TRAP-LIMITED DIFFUSIVITY WITH SATURABLE ACCEPTOR TRAPS

A mobile impurity of free concentration c and diffusivity D exchanges with immobile traps of density N. The trapped concentration is s and the total is C = c + s. In local equilibrium with binding constant K, the total diffuses with

D_eff = D / [1 + KN/(1 + Kc)²],

and D_eff → D/(1 + KN) as Kc → 0.

Conventions. Concentrations are numbers per volume, so K is a volume and KN and Kc are pure numbers. D, N and K are positive and uniform in space and time. A trap holds at most one impurity. Diffusion runs along x, and macroscopic internal fields are neglected, so the flux is J = −D ∂c/∂x.

COMMENT 1. On "binding constant K"

Problem 1. Free impurities occupy a small fraction of Ns interstitial sites per volume, each with site free energy ε_f. Each trap offers one binding state with site free energy ε_t. Find s as a function of c, and express K through the binding free energy E_b = ε_f − ε_t.

Solution 1. Local equilibrium means that free and trapped impurities at the same place share one chemical potential μ. A site that holds at most one particle has the ratio of occupied to empty probability exp[(μ − ε)/kT]. For the traps this gives

s/(N − s) = exp[(μ − ε_t)/kT].

For the sparsely filled interstitial sites the empty fraction is set to 1, so

c/Ns = exp[(μ − ε_f)/kT].

Division removes μ:

s/[(N − s)c] = exp(E_b/kT)/Ns = K.

Solving for s gives the saturable isotherm

s = N Kc/(1 + Kc).

The factor N − s, the density of empty traps, produces the saturation. Half of the traps are filled at Kc = 1, so 1/K is the free concentration at half filling.

COMMENT 2. On the square in the denominator

Problem 2. Derive D_eff from particle conservation and the isotherm. Show where the square enters.

Solution 2. Trapped impurities don't move, so the flux of the total is the flux of the free part:

∂C/∂t = −∂J/∂x = ∂/∂x (D ∂c/∂x).

A diffusivity of the total is defined by J = −D_eff ∂C/∂x. Since c is a function of C alone, ∂c/∂x = (dc/dC) ∂C/∂x, and therefore

D_eff = D dc/dC = D/(dC/dc).

The total is C = c + N Kc/(1 + Kc). The quotient rule gives

d/dc [Kc/(1 + Kc)] = [K(1 + Kc) − K·Kc]/(1 + Kc)² = K/(1 + Kc)².

Hence dC/dc = 1 + KN/(1 + Kc)², which is the stated result. The square belongs to the slope of the isotherm. The ratio s/c = KN/(1 + Kc) carries the first power. Slope and ratio coincide in the limit Kc → 0, where both equal KN.

COMMENT 3. On the place of D_eff in the diffusion equation

Problem 3. The total obeys ∂C/∂t = ∂/∂x (D_eff ∂C/∂x). Find the equation for the free concentration, and the error made by writing it as ∂c/∂t = ∂/∂x (D_eff ∂c/∂x).

Solution 3. Insert ∂C/∂t = (dC/dc) ∂c/∂t into ∂C/∂t = D ∂²c/∂x² and divide by dC/dc:

∂c/∂t = D_eff ∂²c/∂x².

For c, the coefficient stands in front of the second derivative. For C, it stands inside the outer derivative. The mistaken form for c contains the additional term

(dD_eff/dc)(∂c/∂x)².

With u = 1 + Kc and g = 1 + KN/u², one has D_eff = D/g and dg/dc = −2K²N/u³, so

dD_eff/dc = 2D K²N/(u³g²).

This is positive. The mistaken form thus adds a spurious source of free impurity wherever c has a gradient. The source disappears from the equation in the limit K → 0 at fixed N, where dD_eff/dc vanishes.

COMMENT 4. On "low loading"

Problem 4. Write D_eff as a function of the total C. Find its first correction at small C, and the total at which D_eff reaches D/2 when KN > 1.

Solution 4. Multiplying C = c + N Kc/(1 + Kc) by (1 + Kc)/K gives

c² − (C − N − 1/K)c − C/K = 0.

The product of the roots is −C/K, so for C > 0 one root is positive:

c = ½[C − N − 1/K + S], with S = √[(C − N − 1/K)² + 4C/K].

The derivative of the expression under the root is 2(C − N + 1/K). Therefore

D_eff = (D/2)[1 + (C − N + 1/K)/S].

For small C, expand the form in c first:

D_eff = [D/(1 + KN)]·[1 + 2K²N c/(1 + KN) + …].

To lowest order c = C/(1 + KN), which turns this into

D_eff = [D/(1 + KN)]·[1 + 2(C/N)(KN/(1 + KN))² + …].

In the limit KN → ∞ the first relative correction is 2C/N. The total must then be small against N/2 for this correction to be small against 1.

The value D/2 requires the second term in the bracket of D_eff(C) to vanish, so

C = N − 1/K.

In terms of c the same point is (1 + Kc)² = KN, or Kc = √(KN) − 1. The empty fraction of the traps there is 1/(1 + Kc) = 1/√(KN). The larger KN is, the more completely the traps must fill before D_eff recovers to half of D.

COMMENT 5. On the competing formula without the square

Problem 5. The free fraction is φ = c/C. Show that the product φD differs from D_eff at finite loading, and find what φD measures.

Solution 5. From s/c = KN/(1 + Kc),

φD = D/[1 + KN/(1 + Kc)].

If φ were uniform, J = −D ∂(φC)/∂x would reduce to −φD ∂C/∂x. Since φ depends on C, the product rule adds a term:

D_eff = D d(φC)/dC = φD + D C dφ/dC.

The free fraction rises as the traps saturate, so the second term is positive and D_eff > φD for c > 0. The unsquared expression has a meaning of its own. Averaging D_eff over the total from zero to a value C₀, which belongs to the free concentration c₀, gives

(1/C₀) ∫₀^C₀ D_eff dC = (D/C₀) ∫₀^c₀ dc = D c₀/C₀.

So φD at the loading C₀ is the mean of D_eff over all loadings from 0 to C₀. The squared formula is the local value at C₀.

COMMENT 6. On "local equilibrium"

Problem 6. Trapping and release follow ∂s/∂t = k_t c(N − s) − k_d s. Find the rate at which a small departure from equilibrium decays at fixed C, and its lowest value over all loadings for KN > 1. Then find k_t for a positive ion captured by a singly charged negative acceptor.

Solution 6. Setting ∂s/∂t = 0 reproduces the isotherm with K = k_t/k_d. At fixed C, replace c by C − s and differentiate the right side with respect to s. A small departure decays as exp(−λt), with

λ = k_t(N − s + c) + k_d.

At equilibrium N − s = N/u with u = 1 + Kc, and c + 1/K = u/K. Hence

λ = k_t(N/u + u/K) ≥ 2k_t √(N/K).

The inequality is that of the arithmetic and geometric means. Equality holds at u = √(KN), the point where D_eff = D/2. Relaxation is slowest exactly there.

For k_t, take an isolated acceptor with unscreened Coulomb attraction. The potential energy of the ion is −kT R_C/r, where

R_C = e²/(4πε₀ε_r kT).

This is the microscopic field of one trap; the neglected field is the macroscopic one. The steady inward particle current through a sphere of radius r is

Φ = 4πr²D(dc/dr + c R_C/r²).

Let the ion be absorbed at r = b and let c → c∞ far away. The profile

c(r) = c∞[1 − exp(R_C/r − R_C/b)]/[1 − exp(−R_C/b)]

meets both conditions. Inserting it gives a current independent of r:

Φ = 4πD R_C c∞/[1 − exp(−R_C/b)].

In the limit b/R_C → 0 the rate coefficient is k_t = Φ/c∞ = 4πD R_C.

COMMENT 7. On reading a diffusivity from a breakthrough time

Problem 7. A slab 0 < x < L is initially empty. From t = 0 its front face is held at free concentration c₀ and its back face at c = 0. At late times the amount Q that has left through unit area of the back face follows a straight line in t. Find the slope of this line and its intercept t_lag on the time axis.

Solution 7. Conservation for the part of the slab between x and L reads

Q(t) = ∫₀ᵗ J(x,t′) dt′ − ∫ₓᴸ C(x′,t) dx′.

Average this over x. Because J = −D ∂c/∂x, the integral of J over the slab is D c₀ at every t > 0, whatever the traps do. In the double integral over C, each x′ is counted over a length x′. Thus

Q(t) = (D c₀/L)t − (1/L) ∫₀ᴸ x C dx.

In the steady state ∂²c/∂x² = 0, so c = c₀(1 − x/L). The slope D c₀/L doesn't contain N or K. The intercept is

t_lag = (1/(D c₀)) ∫₀ᴸ x C dx, with C taken in the steady state.

Put a = Kc₀ and y = 1 − x/L. The free part contributes L²/(6D). The trapped part contributes N L²G/(D c₀), where

G = ∫₀¹ (1 − y) ay/(1 + ay) dy = 1/2 + 1/a − (1 + a) ln(1 + a)/a².

The result is

t_lag = [L²/(6D)]·[1 + 6(N/c₀)G].

Two limits test it. For a → 0, G → a/6 and t_lag → L²(1 + KN)/(6D), the lag for the low-loading diffusivity. For a → ∞ at fixed N/c₀, G → 1/2 and K drops out:

t_lag → L²/(6D) + N L²/(2D c₀).

The second term is the time in which a steady supply D c₀/X fills all traps up to a front at X: from N dX/dt = D c₀/X follows X² = 2D c₀t/N, and X = L gives that term.

COMMENT 8. On hydrogen in boron-doped silicon at 200 °C

Problem 8. A silicon slab of thickness 20 µm contains 10¹⁷ boron atoms per cm³. Mobile hydrogen is modelled as H⁺, an empty trap as B⁻, and a filled trap as a neutral boron–hydrogen pair; other hydrogen species are left out. The slab starts without hydrogen. Its front face is held at a free concentration of 10¹⁶ cm⁻³ and its back face at zero.

The model uses these assumed parameters: D = 10⁻⁷ cm²/s, E_b = 0.7 eV and Ns = 5 × 10²² cm⁻³. Find D_eff across the steady profile and the breakthrough lag, and compare the lag with the trap relaxation time.

Solution 8. With the zero of the Celsius scale at 273.15 K, the temperature is 473.15 K. The isotherm of Solution 1 requires c ≪ Ns; here c₀ is less than a millionth of Ns. The binding constant is

K = exp(E_b/kT)/Ns = 5.72 × 10⁻¹⁶ cm³,

so KN = 57.2 and Kc₀ = 5.72. With the linear steady profile of c, the result gives:

Position | Kc | filled traps s/N | D_eff (cm²/s)
x = 0 | 5.72 | 0.851 | 4.41 × 10⁻⁸
x = L/2 | 2.86 | 0.741 | 2.07 × 10⁻⁸
x = L | 0 | 0 | 1.72 × 10⁻⁹

From back to front D_eff rises by a factor of 25.7. The total at the front is C₀ = 9.51 × 10¹⁶ cm⁻³. It lies below N − 1/K = 9.83 × 10¹⁶ cm⁻³, so by Solution 4 the front value of D_eff is below D/2.

The mean of D_eff over loadings from 0 to C₀ is D c₀/C₀ = 1.05 × 10⁻⁸ cm²/s. Using this unsquared expression as the local diffusivity at the front would give a value too small by a factor of 4.20.

At which loadings does the square matter? The plot shows D_eff and the unsquared φD against the local free concentration c at 200 °C, with N = 10¹⁷ cm⁻³, D = 10⁻⁷ cm²/s, E_b = 0.7 eV and Ns = 5 × 10²² cm⁻³ held fixed. The two curves start together at D/(1 + KN), separate as the traps fill, with D_eff rising first, and draw together again as both approach D.

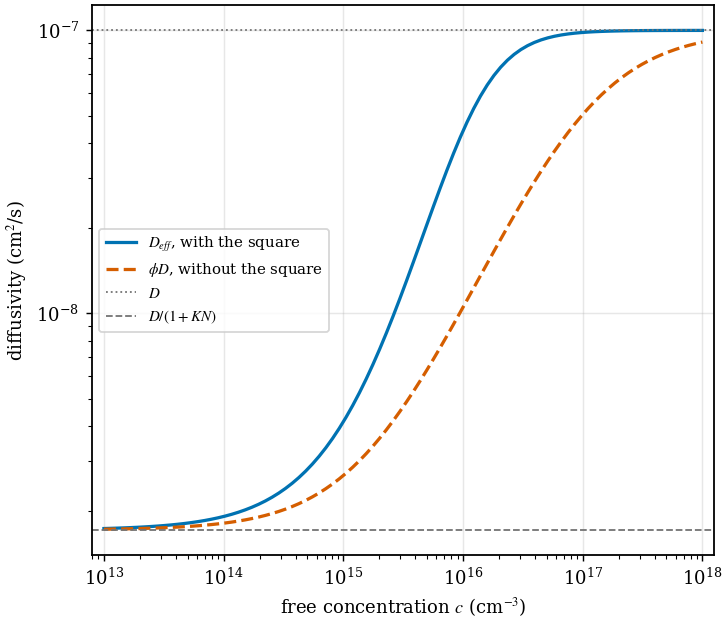

For the lag, G = 0.283 and

t_lag = 120 s.

The low-loading diffusivity, applied to the whole slab, would give L²(1 + KN)/(6D) = 388 s, which is 3.23 times as long. Reading the lag as that of a constant diffusivity gives L²/(6t_lag) = 5.55 × 10⁻⁹ cm²/s. This apparent value lies between D_eff at the back and D_eff at the front, and it's also smaller than the mean D c₀/C₀. The lag weights the stored hydrogen by x, whereas the mean weights all values of C equally.

For the relaxation time, the compiled static dielectric constant of silicon is 11.7 (300 K; Ioffe Institute), and the model assumes the same value at 200 °C. Then R_C = 3.02 nm and k_t = 3.79 × 10⁻¹³ cm³/s. By Solution 6 the relaxation time is at most

τ = 1/[2k_t √(N/K)] = 9.97 × 10⁻⁵ s.

If the equilibrium value of s moves at a constant rate v and λ is constant, the actual s trails it by v/λ once the initial transient has decayed. For traps that fill at the rate N/t_lag, this departure is at most the fraction τ/t_lag = 8.30 × 10⁻⁷ of N. At this filling rate the model therefore meets the premise of local equilibrium, and

D_eff = D / [1 + KN/(1 + Kc)²]

describes the total hydrogen with the values in the table.